\section*{Comments on the minimum of a conical intersection seam}

\paragraph{Premises.} Two electronic states, 1 and 2, are coupled by nuclear motion. There are $N\ge 1$ tuning modes with dimensionless coordinates $Q_i$ and one coupling mode with dimensionless coordinate $q$. The quanta $w_i=\hbar\omega_i>0$ and $w_c=\hbar\omega_c>0$ are energies. In the basis of the two diabatic states the potential is
\begin{equation}
\mathbf V=\Big(\sum_i\frac{w_i}{2}Q_i^2+\frac{w_c}{2}q^2\Big)\mathbf 1+
\begin{pmatrix}E_1+\sum_i\kappa_{1i}Q_i & \lambda q\\ \lambda q & E_2+\sum_i\kappa_{2i}Q_i\end{pmatrix},
\label{V}
\end{equation}
with real constants and $\lambda\neq0$. The electronic ground state has the potential $\sum_i w_iQ_i^2/2+w_cq^2/2$, whose minimum is the zero of energy. Hence $E_1$ and $E_2$ are the vertical excitation energies at $Q=0$, $q=0$. All sums run over the tuning modes.

\paragraph{The claim under comment.} Define
\begin{equation}
d=\frac{E_2-E_1}{2},\quad \bar E=\frac{E_1+E_2}{2},\quad
\delta_i=\frac{\kappa_{2i}-\kappa_{1i}}{2},\quad \sigma_i=\frac{\kappa_{1i}+\kappa_{2i}}{2},
\label{defs}
\end{equation}
\begin{equation}
F=\sum_i\frac{\delta_i\sigma_i}{w_i},\qquad G=\sum_i\frac{\delta_i^2}{w_i},\qquad S=\sum_i\frac{\sigma_i^2}{w_i}.
\label{sums}
\end{equation}
If at least one $\delta_i$ differs from zero, the lowest energy at which the two adiabatic surfaces touch is
\begin{equation}
E_X=\bar E+\frac{(d-F)^2}{2G}-\frac{S}{2}.
\label{EX}
\end{equation}

\paragraph{``The surfaces touch'': two conditions, not one.} Write the mean and half the difference of the diabatic potentials at $q=0$ as
\begin{equation}
M(Q)=\bar E+\sum_i\sigma_iQ_i+\sum_i\frac{w_i}{2}Q_i^2,\qquad
D(Q)=d+\sum_i\delta_iQ_i .
\label{MD}
\end{equation}
The diabatic potentials at $q=0$ are then $V_1=M-D$ and $V_2=M+D$. With $U=M+w_cq^2/2$, the characteristic equation of \eqref{V} is $(V-U)^2-D^2-\lambda^2q^2=0$, so that
\begin{equation}
V_\pm=U\pm\sqrt{D^2+\lambda^2q^2}.
\label{sheets}
\end{equation}
The root is a sum of two squares. It vanishes if and only if both squares vanish, and since $\lambda\ne0$ this means
\begin{equation}
q=0\qquad\text{and}\qquad \sum_i\delta_iQ_i=-d .
\label{seam}
\end{equation}
These two linear conditions define the seam. They are independent when some $\delta_i\neq0$, so the seam has dimension $N-1$ in the space of $N+1$ coordinates. For $N=1$ it is a single point.

\paragraph{Why some $\delta_i$ must differ from zero.} If every $\delta_i$ vanishes, then $D=d$ at every geometry. For $d\ne0$ there is no seam, and for $d=0$ the surfaces touch at every point with $q=0$. In both cases $G=0$ and \eqref{EX} has no meaning. If some $\delta_i\neq0$, then $G>0$ because every $w_i$ is positive.

\paragraph{``Conical''.} Let $|\delta|=(\sum_i\delta_i^2)^{1/2}$. Start at a point of the seam and move by $\rho\,\delta_i/|\delta|$ in each $Q_i$ and by $q$ in the coupling mode. Then $D=|\delta|\rho$, and \eqref{sheets} gives
\begin{equation}
V_+-V_-=2\sqrt{|\delta|^2\rho^2+\lambda^2q^2}.
\label{cone}
\end{equation}
The gap grows linearly along every straight line through $\rho=q=0$ in this plane, which is the property that defines a cone.

\paragraph{Which energy is to be minimised.} On the seam $D=0$ and $q=0$, so $V_1=V_2=V_+=V_-=M$. The task is to minimise $M(Q)$ under the condition $D(Q)=0$. Neither $\lambda$ nor $w_c$ enters it, which is why both are absent from \eqref{EX}.

\paragraph{The step that replaces a constrained search.} Add to $M$ a multiple $\tau D$ with a constant $\tau$. This changes nothing on the seam, where $D=0$. Away from the seam it tilts the paraboloid, and $\tau$ can be chosen so that the free minimum of the tilted paraboloid falls on the seam. From \eqref{MD},
\begin{equation}
M+\tau D=\bar E+\tau d+\sum_i(\sigma_i+\tau\delta_i)Q_i+\sum_i\frac{w_i}{2}Q_i^2 .
\end{equation}
Completing the square in each mode gives
\begin{equation}
M+\tau D=\bar E+\tau d-\sum_i\frac{(\sigma_i+\tau\delta_i)^2}{2w_i}+\sum_i\frac{w_i}{2}\big(Q_i-Q_i^X\big)^2,
\quad Q_i^X=-\frac{\sigma_i+\tau\delta_i}{w_i}.
\label{square}
\end{equation}

\paragraph{Fixing $\tau$.} The point $Q^X$ must satisfy $D(Q^X)=0$. Inserting it in \eqref{MD} yields
\begin{equation}
D(Q^X)=d-\sum_i\frac{\delta_i\sigma_i}{w_i}-\tau\sum_i\frac{\delta_i^2}{w_i}=d-F-\tau G=0,
\qquad \tau=\frac{d-F}{G}.
\label{tau}
\end{equation}

\paragraph{The constant term.} Expanding the square in \eqref{square} with the sums \eqref{sums} gives
\begin{equation}
\bar E+\tau d-\frac{S+2\tau F+\tau^2G}{2}
=\bar E+\tau(d-F)-\frac{\tau^2G}{2}-\frac S2 .
\end{equation}
By \eqref{tau}, $\tau(d-F)=\tau^2G$. The constant is therefore $\bar E+\tau^2G/2-S/2$, and since $\tau^2G=(d-F)^2/G$ it equals $E_X$ of \eqref{EX}. For every $Q$, on the seam or off it,
\begin{equation}
M(Q)+\tau D(Q)=E_X+\sum_i\frac{w_i}{2}\big(Q_i-Q_i^X\big)^2 .
\label{identity}
\end{equation}

\paragraph{``Minimum'': global and unique.} On the seam the left side of \eqref{identity} is $M$, the energy of the degenerate pair. The right side is at least $E_X$, and it equals $E_X$ if and only if $Q=Q^X$. Since $Q^X$ lies on the seam by \eqref{tau}, it is the unique lowest point there. This proves \eqref{EX}.

\paragraph{What does not depend on conventions.} Reversing the sign of one coordinate $Q_i$ reverses $\kappa_{1i}$ and $\kappa_{2i}$ together, hence also $\delta_i$ and $\sigma_i$. The products $\delta_i\sigma_i$, $\delta_i^2$ and $\sigma_i^2$ stay the same, and so does $E_X$. Reversing one of the two $\kappa$ alone is a different model, since it exchanges $\delta_i$ and $\sigma_i$ up to signs. Exchanging the labels 1 and 2 reverses $d$, $\delta_i$ and $F$, which leaves $(d-F)^2$, $G$ and $S$ unchanged.

\paragraph{A meaning for $\tau$.} Differentiate \eqref{EX} at fixed $\kappa$ and $w$. The derivative with respect to $d$ at fixed $\bar E$ is $(d-F)/G=\tau$. With \eqref{defs} this becomes
\begin{equation}
\frac{\partial E_X}{\partial E_2}=\frac{1+\tau}{2},\qquad
\frac{\partial E_X}{\partial E_1}=\frac{1-\tau}{2}.
\label{slopes}
\end{equation}
The two slopes add up to 1, as a common shift of both states requires. For $\tau>1$ the second slope is negative: raising state 1 lowers the seam minimum, because the crossing then needs a smaller distortion from the minimum of state 2.

\paragraph{Height above the diabatic minima.} The potential $V_2$ at $q=0$ has its minimum at $Q_i=-\kappa_{2i}/w_i$, with $\kappa_{2i}=\sigma_i+\delta_i$. Its energy is
\begin{equation}
V_2^{\min}=E_2-\sum_i\frac{\kappa_{2i}^2}{2w_i}=\bar E+d-\frac{S+2F+G}{2}.
\label{V2min}
\end{equation}
Subtracting this from \eqref{EX} leaves a perfect square,
\begin{equation}
E_X-V_2^{\min}=\frac{(d-F)^2}{2G}-(d-F)+\frac G2=\frac{(d-F-G)^2}{2G}.
\label{h2}
\end{equation}
For state 1, $\kappa_{1i}=\sigma_i-\delta_i$, and the same steps give
\begin{equation}
E_X-V_1^{\min}=\frac{(d-F+G)^2}{2G}.
\label{h1}
\end{equation}
Neither height can be negative. The first vanishes if and only if $d-F=G$, which places the minimum of $V_2$ on the seam.

\paragraph{How the modes share the height.} The displacement from the minimum of $V_2$ to the seam minimum is
\begin{equation}
Q_i^X+\frac{\kappa_{2i}}{w_i}=(1-\tau)\frac{\delta_i}{w_i}.
\end{equation}
It points along $\delta_i/w_i$, not along $\delta_i$: at equal $|\delta_i|$, a softer mode moves farther. The energy stored in mode $i$ is $w_i/2$ times the square of this displacement, or $(1-\tau)^2\delta_i^2/(2w_i)$. Mode $i$ thus carries the fraction $\delta_i^2/(w_iG)$ of the height \eqref{h2} whenever that height is not zero.

\paragraph{Is the seam minimum the bottom of the upper sheet?} The answer depends on $\tau$. By \eqref{sheets}, $V_+\ge M+|D|+w_cq^2/2$. If $|\tau|\le1$, then $|D|\ge\tau D$, and \eqref{identity} gives
\begin{equation}
V_+\ \ge\ M+\tau D+\frac{w_c}{2}q^2\ \ge\ E_X .
\end{equation}
The value $E_X$ is reached at $Q^X$, so the seam minimum is the lowest point of the upper sheet. If $\tau>1$, use $V_+\ge M+D+w_cq^2/2\ge V_2^{\min}$ instead. At the minimum of $V_2$ one finds $D=d-F-G=G(\tau-1)>0$, so this point belongs to the upper sheet and is its lowest point. The seam minimum then lies above it by \eqref{h2}. For $\tau<-1$ the same holds with the labels exchanged.

\paragraph{It is not a minimum of the lower sheet.} At $Q=Q^X$ the lower sheet is $V_-=E_X+w_cq^2/2-|\lambda q|$. This is below $E_X$ for $0<|q|<2|\lambda|/w_c$. The word ``minimum'' refers to motion within the seam.

\paragraph{One mode at a time gives an upper bound.} If mode $i$ alone is displaced and $\delta_i\ne0$, condition \eqref{seam} requires $Q_i=-d/\delta_i$. The energy there is
\begin{equation}
C_i=\bar E-\frac{d\,\sigma_i}{\delta_i}+\frac{w_id^2}{2\delta_i^2}.
\label{Ci}
\end{equation}
This point lies on the seam, so $C_i\ge E_X$. A crossing found in a cut along one coordinate therefore bounds the seam minimum from above.

\paragraph{Connection with the spectrum.} Let absorption start from the vibrational ground state $|0\rangle$ of the electronic ground state. Let the transition moment to diabatic state 2 be constant and that to state 1 be zero. The line strength of a vibronic eigenstate $n$ with energy $\varepsilon_n$ is then proportional to $|\langle n|2,0\rangle|^2$. With $Z=\sum_iw_i/2+w_c/2$, the mean photon energy weighted by line strength is
\begin{equation}
\sum_n|\langle n|2,0\rangle|^2(\varepsilon_n-Z)=\langle 2,0|H|2,0\rangle-Z=E_2 .
\label{centroid}
\end{equation}
The first equality uses completeness. The second holds because kinetic and harmonic terms give $Z$, the terms linear in $Q_i$ average to zero by parity, and $\lambda q$ has no diagonal element in state 2. The centroid of the line strength is thus $E_2$, whatever the coupling $\lambda$.

\paragraph{What the energy $E_X$ excludes.} Consider classical nuclear motion on either sheet. On the seam the potential is at least $E_X$, and kinetic energy is not negative. A trajectory with total energy below $E_X$ cannot reach the seam. One with higher energy is not excluded by this argument, which makes $E_X$ a necessary threshold and not a sufficient one. A trajectory released at rest from $Q=0$, $q=0$ on $V_2$ has total energy $E_2$, so the comparison of $E_2$ with $E_X$ decides whether this bound excludes it.

\paragraph{Numerical illustration: a model of the pyrazine $S_2/S_1$ kind.} State 1 stands for $S_1$ and state 2 for $S_2$. The model has three tuning modes, labelled 1, 6a and 9a, and one coupling mode with $\lambda\neq0$. All its parameters are assumed round values, so the results belong to the model. The vertical energies are assumed to be $E_1=4.0$ eV and $E_2=4.8$ eV. The first three numerical columns below are assumed, in eV; the last follows from \eqref{square} and \eqref{tau}.

\begin{center}
\begin{tabular}{lrrrr}
Mode & $w_i$ & $\kappa_{1i}$ & $\kappa_{2i}$ & $Q_i^X$\\ \hline
1 & $0.125$ & $0.05$ & $0.20$ & $-1.925$\\
6a & $0.075$ & $-0.10$ & $0.12$ & $-2.394$\\
9a & $0.150$ & $0.15$ & $0.05$ & $-0.153$
\end{tabular}
\end{center}

The sums are $F=0.0563$ eV, $G=0.2230$ eV and $S=0.1930$ eV. With $d=0.4000$ eV they give $\tau=1.541$. The three terms of \eqref{EX} are
\begin{equation}
E_X=\big(4.4000+0.2648-0.0965\big)\,\mathrm{eV}=4.5683\,\mathrm{eV}.
\end{equation}
The minimum of $V_2$ lies at $4.5357$ eV. Since $\tau>1$, it is the lowest point of the upper sheet, and the seam minimum is $0.0326$ eV higher. This height is smaller than one quantum of any of the three tuning modes. Mode 6a carries $72.3$ per cent of it.

The seam minimum is $0.2317$ eV below the vertical energy $E_2$, so the energy bound does not exclude the seam for a trajectory released at rest from $Q=0$, $q=0$ on $V_2$. The lowest crossing along a single tuning coordinate is that of mode 6a, at $4.8595$ eV, which is above $E_2$. In this model the seam comes below $E_2$ through the joint displacement of the tuning modes.

The energy above $V_2^{\min}$ is plotted against $E_2$ for the seam minimum, the crossing along mode 6a alone and the vertical energy $E_2$ itself, with $E_1=4.0$ eV and all $w_i$ and $\kappa$ held at their values in the table. The seam minimum touches the minimum of $V_2$ at $E_2=4.56$ eV, where $\tau=1$, and lies higher on either side. As $E_2$ increases, the crossing along 6a rises above the vertical energy at $E_2=4.70$ eV, but the seam minimum does so only at $5.25$ eV.

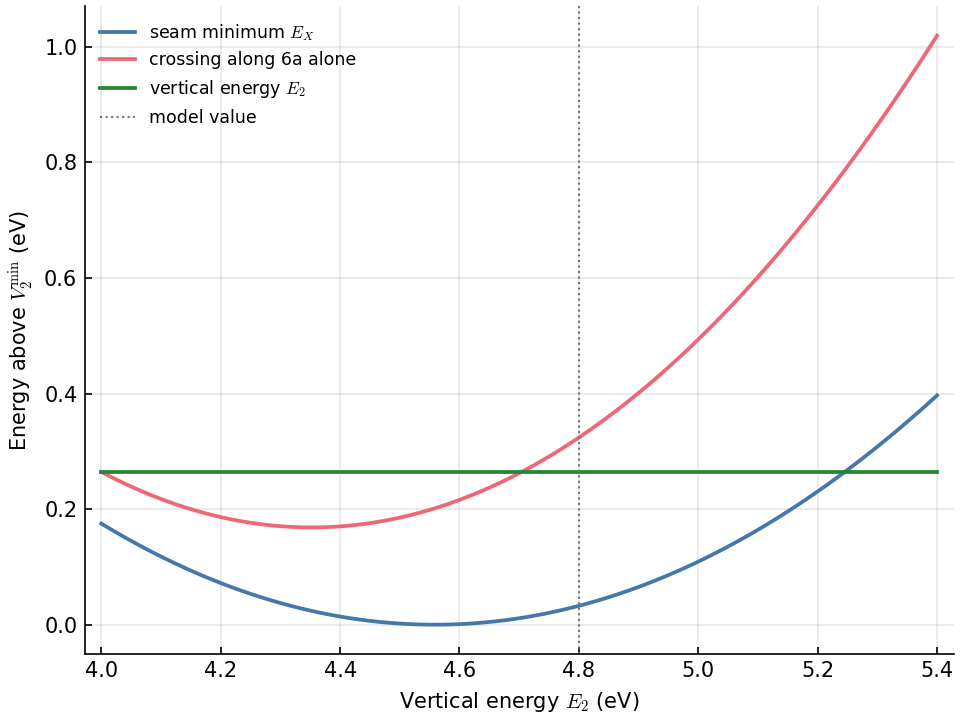

